\section{Vapour pressure under applied pressure}

A model deposition vessel holds solid naphthalene, a carbon source, under supercritical carbon dioxide at 320 K and 20 MPa. How far does the gas raise the partial pressure of naphthalene above the vapour pressure of the pure solid? Component 1 is carbon dioxide and component 2 is naphthalene. All volumes and energies are molar unless mole numbers are written out, and $\ln$ is the natural logarithm.

\subsection{The model}

Carbon dioxide does not dissolve in the solid, so the solid is pure component 2. Its vapour pressure without the gas is $P_{\mathrm{sat}}$, with an assumed value of 50 Pa. Its molar volume falls linearly with pressure,
\begin{equation}
V_s(P)=V_0\left[1-\kappa\,(P-P_{\mathrm{sat}})\right],
\label{eq:solidvolume}
\end{equation}
with an assumed $V_0$ of 110 cm$^3$/mol and an assumed $\kappa$ of 0.2 GPa$^{-1}$.

The gas is a van der Waals mixture. With mole numbers $n_1$ and $n_2$, $n=n_1+n_2$, total volume $V$ and $nb=n_1b_1+n_2b_2$, its Helmholtz energy is
\begin{align}
A={}&\sum_i n_i\left[\mu_i^\circ(T)+RT\ln\frac{n_iRT}{P^\circ V}-RT\right]\nonumber\\
&-nRT\ln\left(1-\frac{nb}{V}\right)-\frac{1}{V}\sum_{i,j}n_in_ja_{ij}.
\label{eq:helmholtz}
\end{align}
Here $\mu_i^\circ$ is the chemical potential of pure $i$ as an ideal gas at the standard pressure $P^\circ$, and $a_{12}=a_{21}$. The assumed parameters are
\begin{itemize}
\item $a_{11}$: 0.36 Pa m$^6$/mol$^2$, the attraction between carbon dioxide molecules;
\item $a_{12}$: 1.2 Pa m$^6$/mol$^2$, the cross attraction;
\item $b_1$: 43 cm$^3$/mol and $b_2$: 190 cm$^3$/mol, the excluded volumes.
\end{itemize}
The derivative $P=-(\partial A/\partial V)_{T,n_1,n_2}$ gives, with $v=V/n$ and $a=\sum_{i,j}y_iy_ja_{ij}$,
\begin{equation}
P=\frac{RT}{v-b}-\frac{a}{v^2}.
\label{eq:eos}
\end{equation}
For pure component 1 the first two derivatives of $P$ with respect to $v$ vanish together at
\begin{equation}
T_c=\frac{8a_{11}}{27Rb_1},\qquad P_c=\frac{a_{11}}{27b_1^2}.
\end{equation}
The parameters put this point at 298 K and 7.21 MPa, so the model gas is supercritical at the stated temperature and pressure.

Two further premises complete the model. The saturated vapour of pure component 2 is ideal, and the mole fraction $y_2$ is small enough for the properties of component 2 in the gas to be taken in the limit $y_2\to0$. In that limit $v$ is the molar volume of pure carbon dioxide, and $a_{22}$ drops out. The quantity sought is the enhancement factor
\begin{equation}
E=\frac{y_2P}{P_{\mathrm{sat}}}.
\end{equation}

\subsection{A wrong attempt}

\textbf{The argument in this subsection is wrong, and so is its answer.}

The solid and the gas are in equilibrium, so the chemical potential of naphthalene is the same in both. When the pressure changes at constant temperature, the solid obeys
\begin{equation}
d\mu_2^{\,s}=V_s\,dP.
\label{eq:wrongsolid}
\end{equation}
The naphthalene in the gas has the partial pressure $p=y_2P$, and therefore
\begin{equation}
d\mu_2^{\,g}=RT\,d\ln p.
\label{eq:faulty}
\end{equation}
Equating the two changes and integrating from the state without carbon dioxide, where $p=P=P_{\mathrm{sat}}$, gives
\begin{equation}
\ln\frac{p}{P_{\mathrm{sat}}}=\frac{V_0(P-P_{\mathrm{sat}})}{RT}-\frac{\kappa V_0(P-P_{\mathrm{sat}})^2}{2RT}.
\label{eq:wronganswer}
\end{equation}
The right-hand side is 0.825. The attempt concludes that the enhancement factor is 2.28, that the partial pressure is 114 Pa, and that the gas holds 5.71 parts per million of naphthalene by mole. It credits the whole enhancement to the compression of the solid.

\subsection{The symptom}

Equation~\eqref{eq:wronganswer} contains the pressure of the gas but no property of the gas. It gives the same answer for any value of the cross attraction $a_{12}$.

The model contradicts this. The attraction term in Eq.~\eqref{eq:helmholtz} contributes
\begin{equation}
\frac{\partial}{\partial n_2}\left(-\frac{1}{V}\sum_{i,j}n_in_ja_{ij}\right)
=-\frac{2(n_1a_{12}+n_2a_{22})}{V}
\;\longrightarrow\;-\frac{2a_{12}}{v}
\end{equation}
to the chemical potential of component 2, where the arrow denotes $y_2\to0$. Solving Eq.~\eqref{eq:eos} for pure carbon dioxide at 20 MPa gives $v$ as 74.1 cm$^3$/mol. The contribution is then $-12.2\,RT$. The Poynting term that the attempt retains is $0.825\,RT$.

A change of $a_{12}$ at fixed $T$ and $P$ leaves $v$ and the solid as they were, but it shifts the chemical potential of naphthalene in the gas. The composition must respond to restore equilibrium. An answer that cannot respond is wrong.

The volume of the gas points to the same place. An ideal gas at this temperature and pressure has the molar volume $RT/P$, which is 133 cm$^3$/mol. The model gas has a compressibility factor $Pv/RT$ of 0.557, whereas ideal behaviour requires 1.

\subsection{The faulty line}

Equation~\eqref{eq:wrongsolid} is correct, and so is the integration. The faulty line is Eq.~\eqref{eq:faulty}. It holds for a component of an ideal gas mixture. In general the fugacity $f_2$, defined by
\begin{equation}
\mu_2^{\,g}=\mu_2^\circ+RT\ln\frac{f_2}{P^\circ},
\label{eq:fugacity}
\end{equation}
takes the place of the partial pressure. Writing $f_2=\varphi_2y_2P$ defines the fugacity coefficient $\varphi_2$, and at constant temperature
\begin{equation}
d\mu_2^{\,g}=RT\,d\ln(y_2P)+RT\,d\ln\varphi_2.
\label{eq:mendedline}
\end{equation}
The attempt left out the second term. That term carries the interaction between naphthalene and carbon dioxide.

\subsection{The mended derivation}

\paragraph{Fugacity of the solid.}
At $P_{\mathrm{sat}}$ the pure solid is in equilibrium with its pure vapour, whose fugacity is $\varphi_{\mathrm{sat}}P_{\mathrm{sat}}$. The solid therefore has this fugacity too. Integrating $RT\,d\ln f_s=V_s\,dP$ from there at constant temperature gives
\begin{equation}
f_s(T,P)=\varphi_{\mathrm{sat}}P_{\mathrm{sat}}
\exp\left[\int_{P_{\mathrm{sat}}}^{P}\frac{V_s\,dP'}{RT}\right].
\label{eq:fsolid}
\end{equation}
The exponential is the Poynting factor. With Eq.~\eqref{eq:solidvolume} its exponent is
\begin{equation}
J(P)=\frac{V_0(P-P_{\mathrm{sat}})}{RT}-\frac{\kappa V_0(P-P_{\mathrm{sat}})^2}{2RT}.
\label{eq:J}
\end{equation}
At 20 MPa the compressibility term lowers $J$ by 0.00165.

\paragraph{Pressure on the solid alone.}
Let a piston that is permeable to the vapour press on the solid with total pressure $P$, while the vapour beyond it is pure and has pressure $p$. Equilibrium is kept when $V_s\,dP=V_g\,dp$, where $V_g$ is the molar volume of the pure vapour at $p$. Hence
\begin{equation}
\frac{dp}{dP}=\frac{V_s}{V_g}.
\label{eq:slope}
\end{equation}
If the vapour is ideal, $V_g=RT/p$, and integration from $p=P=P_{\mathrm{sat}}$ gives $\ln(p/P_{\mathrm{sat}})=J(P)$. This is the formula of the attempt. It answers the question of the piston, in which no second gas surrounds the vapour molecules.

\paragraph{Fugacity in the gas.}
Differentiating Eq.~\eqref{eq:helmholtz} with respect to $n_2$ at constant $T$, $V$ and $n_1$ gives
\begin{align}
\mu_2^{\,g}={}&\mu_2^\circ+RT\ln\frac{n_2RT}{P^\circ(V-nb)}
+\frac{nRTb_2}{V-nb}\nonumber\\
&-\frac{2(n_1a_{12}+n_2a_{22})}{V}.
\end{align}
Comparison with Eq.~\eqref{eq:fugacity}, division of $f_2$ by $y_2P$ and the limit $y_2\to0$ lead to
\begin{equation}
\ln\varphi_2=\ln\frac{RT}{P(v-b_1)}+\frac{b_2}{v-b_1}-\frac{2a_{12}}{RTv}.
\label{eq:lnphi}
\end{equation}
The volume $v$ is the root of Eq.~\eqref{eq:eos} for pure component 1.

\paragraph{Equilibrium.}
Setting $f_s=\varphi_2y_2P$ gives the result that replaces Eq.~\eqref{eq:wronganswer}:
\begin{equation}
\ln E=J(P)+\ln\varphi_{\mathrm{sat}}-\ln\varphi_2.
\label{eq:result}
\end{equation}
The ideal saturated vapour of the model has $\varphi_{\mathrm{sat}}=1$. If the gas mixture were ideal as well, $\varphi_2=1$ would hold and the attempt would be right.

\paragraph{The cross virial term.}
Expanding Eq.~\eqref{eq:eos} in the density $1/v$ identifies the second virial coefficients of the model,
\begin{equation}
B_{ij}=\frac{b_i+b_j}{2}-\frac{a_{ij}}{RT}.
\end{equation}
To first order in the density, Eq.~\eqref{eq:lnphi} becomes
\begin{equation}
\ln\varphi_2=\frac{1}{v}\left(b_2+\frac{a_{11}-2a_{12}}{RT}\right)
=\frac{2B_{12}-B_{11}}{v}.
\label{eq:firstorder}
\end{equation}
To this order $1/v=P/RT$. For pressures well above $P_{\mathrm{sat}}$ but low enough for the first-order terms to suffice,
\begin{equation}
\ln E=\frac{V_0+B_{11}-2B_{12}}{RT}\,P.
\label{eq:lowpressure}
\end{equation}
The Poynting term and the virial terms are thus of the same order in $P$, and lowering the pressure does not make the attempt right. In the model $B_{12}$ is −335 cm$^3$/mol and $B_{11}$ is −92.3 cm$^3$/mol. The coefficient of $P$ in Eq.~\eqref{eq:lowpressure} is therefore 6.24 times the coefficient $V_0/RT$ of the attempt. At 20 MPa the calculation uses the full Eq.~\eqref{eq:lnphi}, which contains the cross virial term together with all higher orders in density of this model.

\paragraph{The same result in terms of volumes.}
The partial molar volume of component 2 follows from Eq.~\eqref{eq:eos} as $\bar V_2=-(\partial P/\partial n_2)_{T,V,n_1}/(\partial P/\partial V)_{T,n_1,n_2}$. In the dilute limit,
\begin{equation}
\bar V_2=\frac{\dfrac{RT}{v-b_1}+\dfrac{RTb_2}{(v-b_1)^2}-\dfrac{2a_{12}}{v^2}}
{\dfrac{RT}{(v-b_1)^2}-\dfrac{2a_{11}}{v^3}}.
\label{eq:v2}
\end{equation}
Since $(\partial\mu_2^{\,g}/\partial P)_{T,y_2}=\bar V_2$, the composition of the saturated gas obeys
\begin{equation}
\frac{d\ln y_2}{dP}=\frac{V_s-\bar V_2}{RT}.
\label{eq:dlny}
\end{equation}
The attempt amounts to replacing $\bar V_2$ by the ideal value $RT/P$. At 10 MPa this ideal value is 266 cm$^3$/mol, which exceeds $V_s$, so the attempt makes $y_2$ fall with pressure. Equation~\eqref{eq:v2} gives −845 cm$^3$/mol at the same pressure. This is less than $V_s$, and $y_2$ rises. There the attempt has even the sign of the slope wrong.

At 20 MPa the partial molar volume is 174 cm$^3$/mol. It exceeds $V_s$, so at this pressure a further small compression lowers $y_2$ in the model.

\subsection{Size of the error}

The three terms of Eq.~\eqref{eq:lnphi} at 320 K and 20 MPa are
\begin{itemize}
\item $\ln[RT/P(v-b_1)]$: 1.45;
\item $b_2/(v-b_1)$: 6.11;
\item $-2a_{12}/RTv$: −12.2.
\end{itemize}
Their sum, $\ln\varphi_2$, is −4.61. Equation~\eqref{eq:result} then gives $\ln E$ as 5.43, compared with 0.825 in the attempt. The enhancement factor is 229, the partial pressure is 1.15 × 10⁴ Pa, and the gas holds 573 parts per million of naphthalene by mole.

Dividing the correct enhancement factor by the wrong one cancels the Poynting factor:
\begin{equation}
\frac{E}{E_{\mathrm{wrong}}}=\frac{1}{\varphi_2}.
\end{equation}
The attempt is too small by a factor of 100. On the logarithmic scale the Poynting term supplies 15.2 per cent of the enhancement, and the interactions in the gas supply the rest.

The table follows the error along the isotherm.

\begin{center}
\begin{tabular}{ccccc}
\hline
$P$ (MPa) & $J$ & $-\ln\varphi_2$ & $\ln E$ & $E/E_{\mathrm{wrong}}$\\
\hline
2 & 0.0827 & 0.460 & 0.543 & 1.58\\
10 & 0.413 & 4.00 & 4.41 & 54.5\\
20 & 0.825 & 4.61 & 5.43 & 100\\
\hline
\end{tabular}
\end{center}

The interaction term exceeds the Poynting term in every row.

Replacing Eq.~\eqref{eq:wronganswer} by Eq.~\eqref{eq:result} restores the gap $-\ln\varphi_2$ between the two curves of $\ln E$ against $P$, plotted at 320 K with the assumed parameters of the model held fixed. The attempt rises almost in a straight line, whereas the mended result climbs steeply at intermediate pressures and flattens towards 20 MPa.

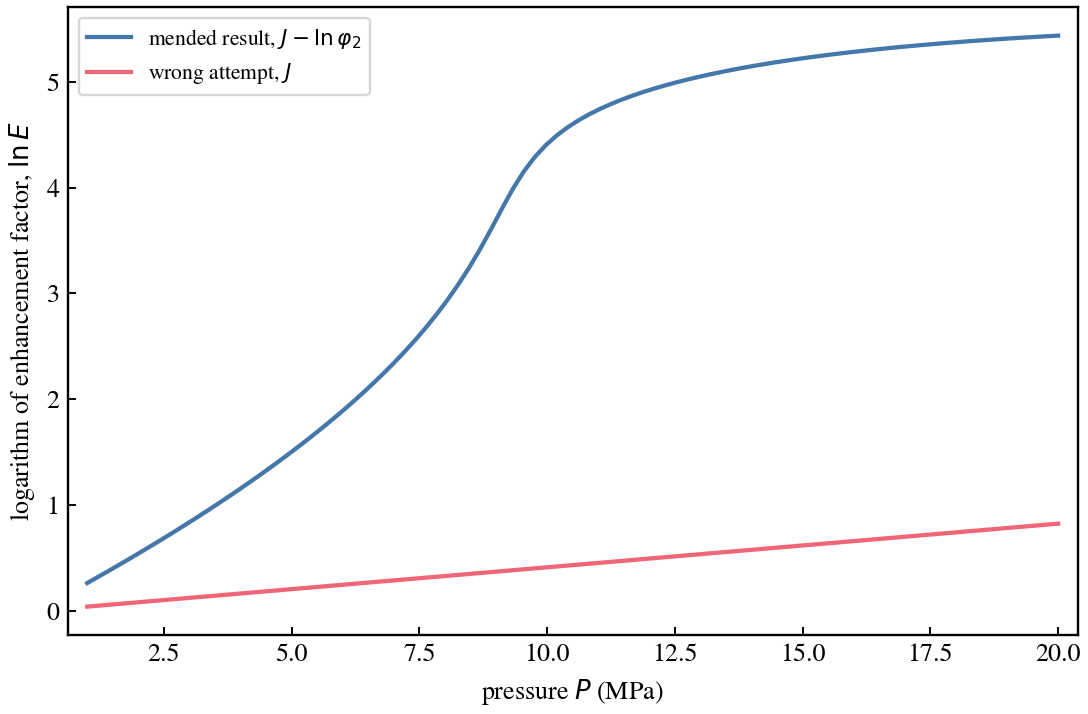

The cross attraction decides the direction of the effect at 20 MPa. If $a_{12}$ is set to zero while the excluded volumes are kept, $\ln\varphi_2$ becomes 7.57. This exceeds $J$, so $E$ drops below 1 and the gas would hold the partial pressure of naphthalene below $P_{\mathrm{sat}}$.

The size of the error also inherits the uncertainty of the assumed $a_{12}$. Because $v$ does not depend on $a_{12}$ in the dilute limit, a change $\delta a_{12}$ gives
\begin{equation}
\delta\ln E=\frac{2\,\delta a_{12}}{RTv}.
\end{equation}
Raising $a_{12}$ by one tenth multiplies $E$ by 3.38 at 20 MPa, while the answer of the attempt stays where it was. The numbers above belong to the model with its assumed parameters. Equation~\eqref{eq:result} itself requires a pure solid in equilibrium with the gas at a common temperature and pressure; the gas model enters through $\varphi_2$.